# The energy cost of a constraint

Two bonded elastic layers, one soft and one stiff, are sheared between rigid plates. The bottom plate stays put and the top plate moves 30 nm. What remains open is where the interface between the layers goes. In (a) it finds its own place. In (b) an outside agent holds it where both layers have the same shear strain. The drawing is a model with linear elastic layers.

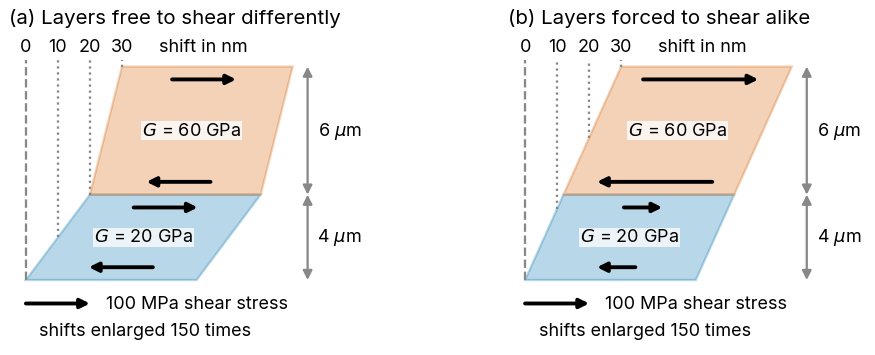

How much extra elastic energy does the constraint store? No energy is drawn, but the interface alone is enough to find it.

Start with the forces. The two arrows that flank the interface show the stress acting on each layer there. In (a) they are equal and opposite, so the interface needs no help to stay in place. In (b) they are unequal. Measured against the scale arrow, their lengths differ by about 120 MPa, and the agent must supply this difference, pulling the interface to the left.

Next, the distance. Follow the interface to the left edge of the layers in each panel and read its shift from the scale at the top. The two positions are about 8 nm apart.

Now let the agent release the interface slowly, with both plates fixed. The plates do no work, so all the energy that leaves the layers passes through the agent's hand. Because the layers are linear, the holding force per area falls in proportion to the distance left to travel, and reaches zero at the position in (a). The energy released per area is therefore

$$
\Delta U=\tfrac12\,(120\ \text{MPa})(8\ \text{nm})\approx 0.48\ \text{J/m}^2 .
$$

For comparison, the energy stored in (a) is half the stress times the shift of the top plate. With the stress read from its arrows, this gives $1.5\ \text{J/m}^2$. The constraint thus adds about 32%. At a fixed shift of the top plate, the stored energy is proportional to the effective shear modulus, so a modulus calculated from the energy in (b) is too high by the same 32%.

The triangle under the force–distance line also tells us about other positions. Hold the interface only 4 nm from its free position, and both the force and the distance are halved. The excess energy drops to a quarter, and the modulus is only 8% too high. The sign of the displacement doesn't matter: an interface held too far to the right also stores extra energy.

This is why a guessed deformation can give a useful stiffness. If the guess keeps the layers joined and respects the motion of the plates, its energy can never be too low, and a small error in position enters only as its square.